Notes: two-photon share and pair gap from carrier temperatures in silicon at 400 nm

The problem

I want two parameters of silicon under an ultrashort pulse: the ratio r = β/α of two-photon to one-photon absorption, and the energy gap Eg that each electron–hole pair has to pay. The data are carrier temperatures T, read after the carriers have thermalised and before they emit phonons. I made these readings up for the exercise and rounded them to 50 K:

I₁ = 10¹⁰ W/cm²: T₁ = 7850 K
Iₘ = 4 × 10¹⁰ W/cm²: Tₘ = 8600 K
I₂ = 10¹¹ W/cm²: T₂ = 9700 K

Each temperature has an independent standard error σ = 100 K, rounding included. The intensities share one unknown scale factor with a standard error of 5 percent; their ratios are taken as exact. I is the intensity inside the silicon, in a surface layer thin against the absorption depth. The pulse is rectangular in time and lasts 10 fs.

Question: what are r and Eg, and how uncertain are they?

Premises

My convention for the absorption is dI/dz = −αI − βI², with both terms creating pairs. The bands are empty before the pulse. Pairs are neither lost nor multiplied before the reading, and no energy leaves the layer. Electrons and holes share one temperature, are nondegenerate and have parabolic bands. Eg is the same in all three readings, and I drop the energy of phonons that take part in the absorption itself.

Forward model

The energy absorbed per volume and time is αI + βI². One-photon events cost hν per pair and two-photon events cost 2hν, so the pair rate is αI/hν + βI²/(2hν). With x = rI, the energy absorbed per pair is

hν (1 + x)/(1 + x/2) = hν (1 + g), where g = x/(2 + x).

Here g is the fraction of pairs made by two-photon absorption. Each carrier has mean kinetic energy 3kT/2, hence 3kT per pair, and

3kT = hν (1 + g) − Eg.

The right side runs from hν − Eg at x → 0 to 2hν − Eg at x → ∞. The photon energy is hν = 3.100 eV.

Inversion

Subtracting the first reading from the last removes Eg. I define

D = 3k(T₂ − T₁)/hν = 0.154.

The model then says

D = g₂ − g₁ = 2r(I₂ − I₁)/[(2 + rI₁)(2 + rI₂)].

Clearing the denominator gives a quadratic:

D I₁I₂ r² − 2B r + 4D = 0, with B = I₂ − I₁ − D(I₁ + I₂),

r = [B ∓ √(B² − 4D² I₁I₂)]/(D I₁I₂).

So two temperatures leave two candidates, whose product is 4/(I₁I₂). For each one, the first reading supplies the gap through Eg = hν(1 + g₁) − 3kT₁:

Candidate a: r = 4.24 × 10⁻¹² cm²/W, Eg = 1.13 eV.
Candidate b: r = 9.42 × 10⁻¹⁰ cm²/W, Eg = 3.63 eV.

Candidate b has Eg > hν. One photon could then not make a pair, which contradicts the one-photon term in the model. The middle reading gives a second test, but I need the errors first.

How the temperature errors carry through

Taking the logarithmic derivative of D with respect to r, I get

dD/D = (dr/r) [1 − x₁/(2 + x₁) − x₂/(2 + x₂)] = (dr/r) (4 − x₁x₂)/[(2 + x₁)(2 + x₂)].

Since dD/D = (dT₂ − dT₁)/(T₂ − T₁), this becomes

dr/r = G (dT₂ − dT₁)/(T₂ − T₁), with G = (2 + x₁)(2 + x₂)/(4 − x₁x₂).

G diverges at x₁x₂ = 4, where the two candidates merge. For candidate a, G = 1.24. Independent errors add in squares, so the relative error of r from the temperatures is

√2 G σ/(T₂ − T₁) = 9.5 percent.

For the gap I write s(I) = 2I/(2 + rI)², which is dg/dr at fixed I, and q = s(I₁)/[s(I₂) − s(I₁)]. Then

dEg = 3k [q(dT₂ − dT₁) − dT₁],

σ(Eg) = 3kσ √[q² + (1 + q)²] = 0.030 eV.

The same dT₁ enters both results. Their correlation coefficient from the temperature errors is

ρ = (1 + 2q)/√{2[q² + (1 + q)²]} = 0.80.

It is positive: a first reading that is too low raises both r and Eg.

The intensity scale

If all true intensities are (1 + δ) times the stated ones, the temperatures still fix the products rI. So r changes by the factor 1/(1 + δ), while Eg does not change. To first order the scale error adds in square to the relative error of r, which becomes 11 percent.

The middle reading decides

From T₁ and a candidate r, the model predicts

Tₘ = T₁ + (hν/3k)(gₘ − g₁).

Its error is dTₘ = w dT₂ + (1 − w) dT₁, with w = [s(Iₘ) − s(I₁)]/[s(I₂) − s(I₁)]. The difference between reading and prediction therefore has the standard error σ√[1 + w² + (1 − w)²]. A common intensity scale leaves the prediction unchanged, because it leaves every rI unchanged.

Candidate a: predicted 8539 K, difference 61 K, standard error 123 K.
Candidate b: predicted 9345 K, difference −745 K, standard error 129 K.

Candidate a agrees within one standard error. Candidate b misses by more than five, so I reject it on this count too.

Which candidate follows all three readings? The plot shows the model's carrier temperature against intensity at hν = 3.100 eV, with r and Eg held at the values of each candidate. Both curves pass through the first and last readings, but candidate a runs close to the middle one, while candidate b rises early, flattens and passes well above it.

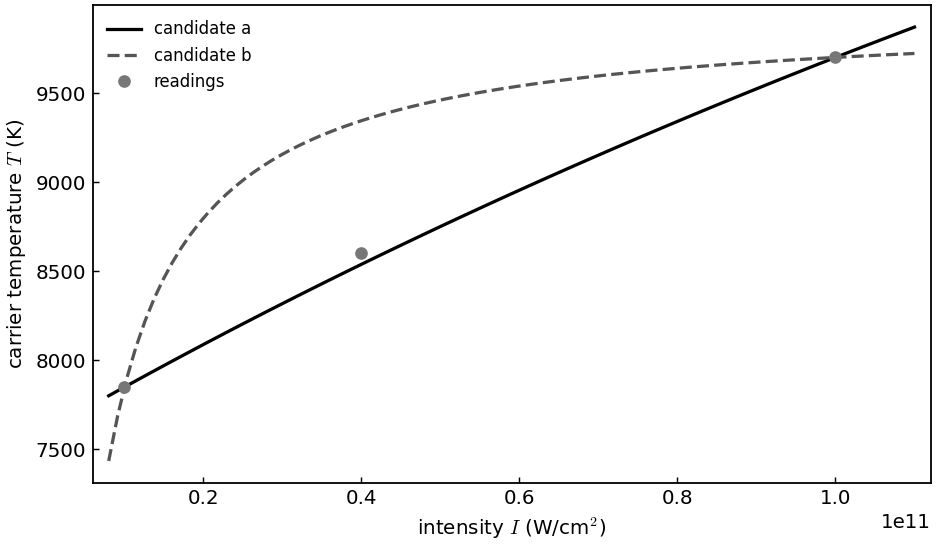

Is the nondegenerate premise good enough here?

I need a density, so I assume α = 10⁵ cm⁻¹ and a density-of-states mass of 1 free-electron mass for electrons and for holes. The pair density after the pulse is

n = (α + βI/2) I τ/hν,

with τ the pulse length. At I₂ it is 2.4 × 10²⁰ cm⁻³. The effective density of states N = 2(2πmkT/h²)^(3/2) at T₂ is 4.6 × 10²¹ cm⁻³.

To first order in n/N, Fermi statistics multiplies the mean kinetic energy by 1 + n/(2^(5/2) N). Leaving this factor out acts like reading T too low by b = T n/(2^(5/2) N), which is 8.5 K at I₁ and 91 K at I₂. I put b₁ and b₂ into the error formulas as dT₁ and dT₂. Correcting for them would raise r by 5.5 percent and shift Eg by 1.3 meV. Both shifts are smaller than the standard errors from the temperatures, so I keep the nondegenerate result and quote the shifts separately.

Result

r = β/α = (4.24 × 10⁻¹² ± 4.6 × 10⁻¹³) cm²/W
Eg = (1.13 ± 0.030) eV

At I₂, two-photon absorption makes 17.5 percent of the pairs, and βI₂/α = 0.424: linear absorption still takes up more energy than two-photon absorption. With the assumed α, the model's two-photon coefficient is β = 4.24 × 10⁻⁷ cm/W.

The inferred gap lies within one standard error of the compiled fundamental gap of silicon, 1.12 eV at 300 K (Wing 2021). The made-up readings are thus compatible with pairs that pay the fundamental gap.